# Barrier of a lens nucleus at a reacting interface

## Problem

Two solid parent phases, 1 and 2, meet at a plane interface and react to form a third phase. The product nucleates at the interface in the shape of a lens.

(a) Derive the work of formation of a lens of any size and shape.

(b) Find the critical lens and the condition under which it exists.

(c) Calculate its work of formation and prove that this work is the nucleation barrier.

(d) Determine how the barrier depends on the energy of the parent interface, and when it vanishes.

(e) Evaluate the result for a model of CoSi₂ forming between CoSi and polysilicon.

## Premises and conventions

**P1. Phases.** The system consists of two elements, A and B. It is closed and held at fixed temperature $T$ and fixed pressure. The two parents and the product are stoichiometric, and the parents differ in composition. One mole of product forms from $\nu_1$ moles of parent 1 and $\nu_2$ moles of parent 2, with a reaction Gibbs energy $\Delta_r G<0$. The product has a fixed molar volume $V_m$. A mole means a mole of formula units.

**P2. Reservoirs.** The parents extend beyond the nucleus in all directions and exchange atoms with each other, with the interfaces and with the nucleus. The chemical potentials $\mu_A$ and $\mu_B$ are uniform and have the values set by the two parents.

**P3. Strain.** The change of volume in the reaction stores no elastic energy.

**P4. Interfaces.** All interfaces are sharp. Their free energies per unit area are positive and independent of orientation and curvature. They are $s_1$ between product and parent 1, $s_2$ between product and parent 2, and $s_{12}$ between the parents. The line on which the three interfaces meet carries no energy of its own.

**P5. Shape.** Outside the nucleus the parent interface is the plane $z=0$, with parent 1 at $z>0$. The nucleus consists of two spherical caps on a common circular rim of radius $r$ in that plane. Cap $i$ ($i=1,2$) projects into parent $i$ and has height $h_i$ and radius of curvature $R_i$. Its contact angle $a_i$ is measured at the rim, through the nucleus, from the plane $z=0$ to the tangent of the cap, so that $0\le a_i\le\pi$.

The **work of formation** $W$ is the Gibbs energy of the system with the nucleus minus that of the system without it. A **growth path** is a continuous change of $(r,h_1,h_2)$ that starts from $(0,0,0)$ and ends at a state with $W<0$. Each path has a largest value of $W$, and the **barrier** is the least of these values over all paths.

Four abbreviations are used:

$$S=s_1+s_2,\qquad D=s_1-s_2,\qquad \delta=S-s_{12},\qquad \eta=\frac{D}{s_{12}}.$$

The quantity $\delta$ is the cost per unit area of replacing the parent interface by two flat product interfaces.

## (a) Work of formation

### Step 1. The driving force is the same in both caps

Let a formula unit of parent $i$ contain $x_i$ atoms of A and $y_i$ atoms of B, and let $G_i$ be its molar Gibbs energy. By P2 the chemical potentials satisfy

$$x_i\mu_A+y_i\mu_B=G_i,\qquad i=1,2.$$

The compositions differ, so these two linear equations are independent and fix both potentials. With $N_A$ and $N_B$ the amounts of the elements, define

$$\Omega=G-\mu_AN_A-\mu_BN_B .$$

The amounts are conserved in the closed system, and therefore $W=\Delta G=\Delta\Omega$. The change of $\Omega$ is the sum of three kinds of contribution.

1. Any amount of either bulk parent contributes zero, by the equations that fix the potentials.
2. One mole of product, of Gibbs energy $G_n$, contains the atoms of $\nu_1$ moles of parent 1 and $\nu_2$ moles of parent 2. It contributes $G_n-\nu_1G_1-\nu_2G_2=\Delta_rG$, and by P3 there is no elastic term to add.
3. Each interface contributes its area times its free energy per unit area, this free energy being defined as the interfacial excess of $\Omega$.

The product thus lowers $\Omega$ by

$$g=-\frac{\Delta_rG}{V_m}>0 \tag{1}$$

per unit of its own volume. Since both parents contribute zero, $g$ does not depend on which parent a volume element of the product has displaced. One value of $g$ applies to both caps, and the stoichiometry of the reaction places no constraint on the ratio of their volumes.

### Step 2. Geometry of one cap

Drop the index $i$ for this step. The centre of the sphere lies at a distance $|R-h|$ from the plane of the rim, so Pythagoras' theorem gives $r^2+(R-h)^2=R^2$. Together with the definition of the contact angle this yields

$$R=\frac{r^2+h^2}{2h},\qquad r=R\sin a,\qquad h=R(1-\cos a). \tag{2}$$

A ring at polar angle $\theta$ from the apex has area $2\pi R^2\sin\theta\,d\theta$. The curved area of the cap is therefore

$$A=\int_0^a2\pi R^2\sin\theta\,d\theta=2\pi R^2(1-\cos a)=2\pi Rh=\pi(r^2+h^2). \tag{3}$$

A slice at depth $y$ below the apex is a disc of squared radius $R^2-(R-y)^2=y(2R-y)$. The volume of the cap is therefore

$$V=\int_0^h\pi y(2R-y)\,dy=\pi h^2\left(R-\frac h3\right)=\frac{\pi h}{6}\,(3r^2+h^2). \tag{4}$$

Inserting $h=R(1-\cos a)$ in the middle form of (4) gives

$$V=\frac{4\pi}{3}R^3f(a),\qquad f(a)=\frac{(2+\cos a)(1-\cos a)^2}{4}=\frac{2-3\cos a+\cos^3a}{4}. \tag{5}$$

The function $f$ is the fraction of the full sphere that the cap occupies. Its derivative is $f'(a)=\tfrac34\sin^3a$, so it rises from $f(0)=0$ through $f(\pi/2)=1/2$ to $f(\pi)=1$.

### Step 3. Energy of the lens

Forming the lens creates the product volume $V_1+V_2$ and the curved areas $A_1$ and $A_2$. It also removes a disc of area $\pi r^2$ from the parent interface. By Step 1 and P4,

$$W=E-g(V_1+V_2),\qquad E=s_1A_1+s_2A_2-s_{12}\pi r^2, \tag{6}$$

where $E$ is the net interfacial energy.

Take $u=r^2$, $h_1$ and $h_2$ as independent, non-negative variables. With this choice the two caps share their rim automatically, and no constraint has to be imposed. Substitution of (3) and (4) gives

$$\frac W\pi=\sum_{i=1}^2\left[s_i(u+h_i^2)-\frac{gh_i}{6}(3u+h_i^2)\right]-s_{12}u .$$

Collecting the terms in $u$ gives the answer to part (a):

$$\boxed{\;\frac W\pi=u\left[\delta-\frac g2(h_1+h_2)\right]+\sum_{i=1}^2\left(s_ih_i^2-\frac g6h_i^3\right)\;} \tag{7}$$

At fixed heights $W$ is linear in $u$. Widening the rim raises $W$ if the thickness $H=h_1+h_2$ is less than $2\delta/g$, and lowers $W$ if the thickness is greater.

## (b) The critical lens

### Step 4. Conditions for a stationary point

The critical lens is defined as the stationary point of (7) with $u>0$. Its lengths, volume and energies carry an asterisk, and from here on $a_1$ and $a_2$ denote its contact angles.

Differentiation with respect to a height gives

$$\frac1\pi\frac{\partial W}{\partial h_i}=2s_ih_i-\frac g2(u+h_i^2)=0. \tag{8}$$

For $u>0$ this equation requires $h_i>0$. Divide it by $h_i$ and use the first relation in (2). The result is $2s_i-gR_i=0$, or

$$R_i^*=\frac{2s_i}{g}. \tag{9}$$

Differentiation with respect to $u$ gives

$$\frac1\pi\frac{\partial W}{\partial u}=\delta-\frac g2(h_1+h_2)=0,\qquad\text{so}\qquad H^*=\frac{2\delta}{g}. \tag{10}$$

### Step 5. Conditions on the angles

By (2) and (9), the heights and the rim radius of the critical lens obey

$$\frac g2h_i^*=s_i(1-\cos a_i),\qquad \frac g2r^*=s_i\sin a_i. \tag{11}$$

Insert the first relation in (10). This gives $s_1+s_2-s_{12}=s_1(1-\cos a_1)+s_2(1-\cos a_2)$, in which $s_1+s_2$ cancels. The second relation in (11) holds for both caps with the same $r^*$. Hence

$$\boxed{\;s_1\cos a_1+s_2\cos a_2=s_{12},\qquad s_1\sin a_1=s_2\sin a_2\;} \tag{12}$$

These two equations are the balance of three tensions acting on the rim. In the plane, the parent interface pulls outward with $s_{12}$ and the caps pull inward with $s_i\cos a_i$. Normal to the plane, the caps pull in opposite directions with $s_i\sin a_i$. The flat parent interface of P5 therefore leaves no unbalanced force on the rim of the critical lens.

### Step 6. Solution and condition for existence

Write (12) as $s_2\cos a_2=s_{12}-s_1\cos a_1$ and $s_2\sin a_2=s_1\sin a_1$. Squaring and adding eliminates $a_2$:

$$s_2^2=s_{12}^2-2s_{12}s_1\cos a_1+s_1^2 .$$

Solving for the cosine, and repeating the step with the indices exchanged, gives

$$\cos a_1=\frac{s_{12}^2+s_1^2-s_2^2}{2s_{12}s_1},\qquad \cos a_2=\frac{s_{12}^2+s_2^2-s_1^2}{2s_{12}s_2}. \tag{13}$$

A rim of non-zero radius needs $-1<\cos a_1<1$. By (13) this is equivalent to $|s_{12}-s_1|<s_2<s_{12}+s_1$, which says that the three energies can be the sides of a triangle. The same statement can be written

$$|s_1-s_2|<s_{12}<s_1+s_2, \tag{14}$$

or $\delta>0$ and $|\eta|<1$. It is symmetric in the indices 1 and 2, so it also ensures $-1<\cos a_2<1$.

Squaring can introduce false solutions, so the converse must be checked. Suppose that (14) holds, and take the angles between $0$ and $\pi$ that (13) defines. Then $s_1\cos a_1+s_2\cos a_2=s_{12}$ and $s_1\cos a_1-s_2\cos a_2=(s_1^2-s_2^2)/s_{12}$. The product of these equations is

$$s_1^2\cos^2a_1-s_2^2\cos^2a_2=s_1^2-s_2^2,$$

which rearranges to $s_1^2\sin^2a_1=s_2^2\sin^2a_2$. Both sines are positive, so (12) is satisfied. Under condition (14) there is thus one critical lens, and outside it there is none.

### Step 7. Dimensions of the critical lens

In the abbreviations, $s_1=(S+D)/2$, and (13) reads $s_1\cos a_1=(s_{12}+S\eta)/2$. Equation (11) then gives $gh_1^*=S-s_{12}+D-S\eta$. Because $D=s_{12}\eta$, the last two terms equal $-\delta\eta$. Exchanging the indices reverses the sign of $\eta$, so

$$h_1^*=\frac\delta g(1-\eta),\qquad h_2^*=\frac\delta g(1+\eta). \tag{15}$$

The heights add up to $2\delta/g$, as (10) requires. The taller cap lies in the parent with which the product has the lower interface energy.

The rim radius follows from $r^2=h_1(2R_1-h_1)$. Here $g(2R_1^*-h_1^*)=4s_1-\delta(1-\eta)=(S+s_{12})(1+\eta)$, and therefore

$$r^{*2}=\frac{\delta\,(S+s_{12})(1-\eta^2)}{g^2}. \tag{16}$$

## (c) The barrier

### Step 8. Work of formation of the critical lens

The first equation of (12) allows the energy of the removed disc to be shared between the caps. Using $r^*=R_i^*\sin a_i$ for each share,

$$s_{12}\pi r^{*2}=\sum_i\pi s_iR_i^{*2}\sin^2a_i\cos a_i .$$

With the areas (3), the net interfacial energy in (6) becomes

$$E^*=\sum_i\pi s_iR_i^{*2}\left[2(1-\cos a_i)-(1-\cos^2a_i)\cos a_i\right].$$

The bracket equals $2-3\cos a_i+\cos^3a_i$, which is $4f(a_i)$ by (5). Inserting the radii (9) gives

$$E^*=\frac{16\pi}{g^2}\sum_is_i^3f(a_i).$$

For the total volume $V^*=V_1^*+V_2^*$, equations (5) and (9) give

$$gV^*=\frac{4\pi g}{3}\sum_iR_i^{*3}f(a_i)=\frac{32\pi}{3g^2}\sum_is_i^3f(a_i).$$

The difference of these two expressions is

$$\boxed{\;W^*=\frac{16\pi}{3g^2}\left[s_1^3f(a_1)+s_2^3f(a_2)\right]\;} \tag{17}$$

Comparison of the three expressions also shows that

$$E^*=3W^*,\qquad gV^*=2W^*. \tag{18}$$

### Step 9. The critical lens is a saddle point

The second derivatives of (7) are taken in the order $(u,h_1,h_2)$. By (11), $2s_i-gh_i^*=2s_i\cos a_i$, so their matrix at the stationary point is

$$M=\pi\begin{pmatrix}0&-g/2&-g/2\\-g/2&2s_1\cos a_1&0\\-g/2&0&2s_2\cos a_2\end{pmatrix}.$$

Expanding along the first row and using (12),

$$\det M=-\frac{\pi^3g^2}{2}(s_1\cos a_1+s_2\cos a_2)=-\frac{\pi^3g^2s_{12}}{2}<0 .$$

A real symmetric matrix of order three with a negative determinant has one or three negative eigenvalues. Three would make it negative definite, which the zero on the diagonal excludes. The critical lens is therefore a saddle point with one unstable direction and two stable ones.

### Step 10. No growth path stays below the saddle

Step 9 is a local statement, whereas the barrier was defined over all paths. The proof that the barrier equals $W^*$ under condition (14) has three parts.

**Every growth path passes through the thickness $H^*$.** Consider any lens with $H\le H^*$. The first term of (7) is then non-negative. By (14), $\delta<S-|D|$, and $S-|D|$ is twice the smaller of $s_1$ and $s_2$. It follows that $h_i\le2\delta/g<4s_i/g$ for both caps, and so

$$s_ih_i^2-\frac g6h_i^3=h_i^2\left(s_i-\frac{gh_i}{6}\right)\ge\frac{s_ih_i^2}{3}\ge0 .$$

Thus $W\ge0$ whenever $H\le H^*$. A growth path starts at $H=0$ and ends at $W<0$, where $H$ must exceed $H^*$. By continuity it contains a state with $H=H^*$.

**At that thickness $W$ is at least $W^*$.** For $H=H^*$ the first term of (7) vanishes, whatever the rim radius. Write $h_1=h_1^*+x$ and $h_2=h_2^*-x$, and expand the remaining cubic polynomial in $x$.

- The constant term is $W^*/\pi$.
- The coefficient of $x$ is the difference of the quantities $2s_ih_i^*-gh_i^{*2}/2$ for the two caps. By (8) each equals $gr^{*2}/2$, so the difference is zero.
- The coefficient of $x^2$ is $\sum_i(s_i-gh_i^*/2)$. By (11) and (12) this equals $s_{12}$.
- The coefficient of $x^3$ is $-g/6+g/6=0$.

Hence, for every lens of thickness $H^*$,

$$W=W^*+\pi s_{12}x^2\ge W^*. \tag{19}$$

The largest value of $W$ on any growth path is therefore at least $W^*$.

**One path attains this bound.** Multiply all lengths of the critical lens by a factor $\lambda$ that increases from zero. Areas scale as $\lambda^2$ and volumes as $\lambda^3$, so (6) and (18) give

$$W(\lambda)=E^*\lambda^2-gV^*\lambda^3=W^*(3\lambda^2-2\lambda^3). \tag{20}$$

The derivative is $6W^*\lambda(1-\lambda)$. The work rises to the maximum $W^*$ at $\lambda=1$, then falls, and is negative for $\lambda>3/2$. This is a growth path whose largest value is $W^*$.

The barrier is therefore $W^*$, as given by (17).

## (d) Dependence on the parent interface

### Step 11. The barrier without the angles

At the stationary point the first term of (7) vanishes, leaving the sum over the two heights. Insert (15), with $s_1=(S+D)/2$ and $s_2=(S-D)/2$:

$$\sum_is_ih_i^{*2}=\frac{\delta^2}{g^2}\left[S(1+\eta^2)-2D\eta\right],\qquad \frac g6\sum_ih_i^{*3}=\frac{\delta^3}{g^2}\left(\frac13+\eta^2\right).$$

Subtraction gives

$$W^*=\frac{\pi\delta^2}{g^2}\left[S-\frac\delta3+(S-\delta)\eta^2-2D\eta\right].$$

Now $S-\delta=s_{12}$, so the last two terms combine to $-D^2/s_{12}$. The first two equal $(2S+s_{12})/3$. Therefore

$$\boxed{\;W^*=\frac{\pi(s_1+s_2-s_{12})^2}{3g^2}\left[2(s_1+s_2)+s_{12}-\frac{3(s_1-s_2)^2}{s_{12}}\right]\;} \tag{21}$$

Equations (17) and (21) are two forms of the same quantity. At fixed interface energies, the angles are independent of $g$, all critical lengths vary as $1/g$, and the barrier varies as $1/g^2$.

### Step 12. The barrier falls as the parent interface energy rises

When $s_{12}$ changes, the stationary point moves. This movement does not contribute to the first derivative of $W^*$, because the derivatives of $W$ with respect to $u$, $h_1$ and $h_2$ vanish there. What remains is the explicit dependence in (6):

$$\frac{dW^*}{ds_{12}}=-\pi r^{*2}<0. \tag{22}$$

The barrier thus decreases strictly across the interval (14).

### Step 13. The lower end of the interval

For comparison, a sphere of radius $\rho$ inside parent $i$, under the same chemical potentials, has the work of formation $4\pi s_i\rho^2-\tfrac{4\pi}{3}g\rho^3$. Its maximum lies at $\rho=2s_i/g$ and equals

$$W_i^{\mathrm{sph}}=\frac{16\pi s_i^3}{3g^2}. \tag{23}$$

Suppose that $s_1>s_2$ and let $s_{12}$ decrease to $s_1-s_2$. By (13), $\cos a_1\to1$ and $\cos a_2\to-1$, so $f(a_1)\to0$ and $f(a_2)\to1$. The lens becomes a full sphere in parent 2, and $W^*\to W_2^{\mathrm{sph}}$. For $s_2>s_1$ the indices are exchanged. For $s_1=s_2$ and $s_{12}\to0$, both caps become hemispheres and (17) again tends to (23).

In each case the limit is the smaller of the two sphere barriers. By (22), the lens has a lower barrier than a sphere in either parent throughout the interval (14).

### Step 14. The upper end of the interval

Let $s_{12}$ increase to $s_1+s_2$, so that $\delta\to0$. By (13) both cosines tend to 1, and both angles tend to zero. The bracket in (21) tends to $3(S^2-D^2)/S=12s_1s_2/S$. Hence

$$\lim_{\delta\to0}\frac{W^*}{\delta^2}=\frac{4\pi}{g^2}\,\frac{s_1s_2}{s_1+s_2}. \tag{24}$$

**The barrier vanishes as $s_{12}$ approaches $s_1+s_2$, and it does so quadratically in $\delta$.** By (10) and (16) the thickness vanishes as $\delta$ and the rim radius as $\delta^{1/2}$, while the radii of curvature (9) stay fixed. The critical lens becomes flat as it shrinks.

For $s_{12}\ge s_1+s_2$ there is no critical lens, and the barrier must be found from (7) directly. Take the path $h_1=h_2=h$ and $u=Sh/g$, with $h$ increasing from zero. The terms in $h^2$ cancel, leaving

$$\frac W\pi=\frac{\delta S}{g}\,h-\frac g3h^3 .$$

For $\delta\le0$ this decreases from zero for all $h>0$, so the barrier is zero.

Under premises P1 to P5, the barrier is thus given by (17), or equally by (21), for $|s_1-s_2|<s_{12}<s_1+s_2$, and it is zero for $s_{12}\ge s_1+s_2$.

## (e) Numerical illustration: CoSi₂ between CoSi and polysilicon

### The model

Parent 1 is CoSi, parent 2 is silicon, and the reaction is

$$\mathrm{CoSi}+\mathrm{Si}\to\mathrm{CoSi_2},$$

so that $\nu_1=\nu_2=1$. The potentials of Step 1 are $\mu_{\mathrm{Si}}=G_{\mathrm{Si}}$ and $\mu_{\mathrm{Co}}=G_{\mathrm{CoSi}}-G_{\mathrm{Si}}$. The nucleus is placed on the flat face of one polysilicon grain, away from its grain boundaries. The temperature is 800 K.

All parameters in the following table are assumed. The results are those of this model and are not measured properties of the cobalt–silicon system.

| Assumed parameter | Value |
|---|---|
| Gibbs energy released per mole of CoSi₂, $-\Delta_rG$ | 10 kJ/mol |
| Molar volume of CoSi₂, $V_m$ | 24 cm³/mol |
| CoSi₂/CoSi interface energy, $s_1$ | 0.40 J/m² |
| CoSi₂/Si interface energy, $s_2$ | 0.50 J/m² |
| CoSi/Si interface energy, $s_{12}$ | 0.70 J/m² |
| Width of the grain face | 50 nm |
| Thickness of each parent layer | 20 nm |

### Driving force and existence

Equation (1) gives $g$ = 4.17 × 10⁸ J/m³. The value of $s_{12}$ lies between $|s_1-s_2|$ = 0.10 J/m² and $s_1+s_2$ = 0.90 J/m². Condition (14) is met, with $\delta$ = 0.20 J/m² and $\eta$ = −0.143.

### The critical lens

| Quantity | Cap in CoSi | Cap in Si |
|---|---|---|
| $\cos a_i$, from (13) | 0.714 | 0.829 |
| Contact angle $a_i$ in degrees | 44.4 | 34.0 |
| $f(a_i)$, from (5) | 0.0554 | 0.0208 |
| $R_i^*$ in nm, from (9) | 1.92 | 2.40 |
| $h_i^*$ in nm, from (15) | 0.549 | 0.411 |
| Term of the barrier (17) in eV | 2.14 | 1.56 |
| Sphere barrier (23) in eV | 38.6 | 75.3 |

By (10) the lens is 0.960 nm thick, and by (16) its rim has a diameter of 2.69 nm. The diameter is less than a tenth of the grain width, and each height is less than a tenth of the layer thickness. The critical lens therefore fits on one grain face and within the parents, as P2 and P5 require.

### The barrier

The two terms of (17) add up to

**$W^*$ = 5.93 × 10⁻¹⁹ J = 3.70 eV.**

Equation (21), which uses no angles, gives the same value, 3.70 eV. By (18) the critical volume is $V^*=2W^*/g$ = 2.85 nm³. With $N_{\mathrm{Av}}$ the Avogadro constant, it holds $N_{\mathrm{Av}}V^*/V_m$ = 71 formula units of CoSi₂.

With $k_B$ the Boltzmann constant, $W^*/k_BT$ = 53.7. The barrier of the lens is 9.6 percent of the lower of the two sphere barriers, which is that in CoSi.

On a second grain of the same layer, let the CoSi/Si interface have the assumed energy 0.75 J/m², with all other parameters unchanged. Condition (14) still holds, and (21) gives a barrier of 2.13 eV. This is lower than on the first grain, in agreement with (22), and the Boltzmann factor $\exp(-W^*/k_BT)$ is larger by a factor of 8.2 × 10⁹. On a grain face where $s_{12}$ reaches 0.90 J/m², the barrier of the model is zero.

The barrier of the lens (21) is compared in the figure with its two limits, the sphere barrier (23) in CoSi and the quadratic law (24), as $s_{12}$ varies at fixed $s_1$ = 0.40 J/m², $s_2$ = 0.50 J/m² and $g$ = 4.17 × 10⁸ J/m³. It starts from the sphere value of 38.6 eV at $s_{12}=|s_1-s_2|$, falls steadily, and reaches zero with zero slope at $s_{12}=s_1+s_2$. The quadratic law lies above the full result throughout this interval and approaches it as the lens becomes flat.

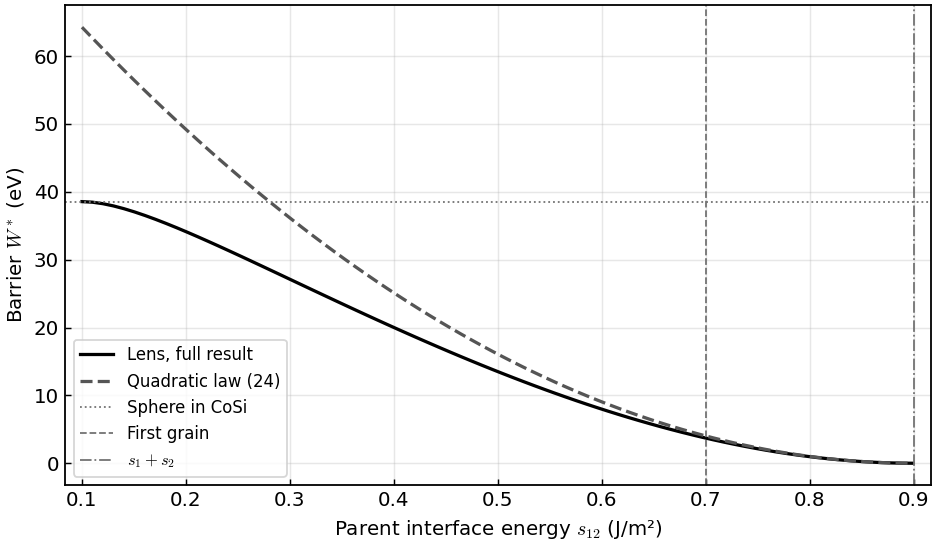

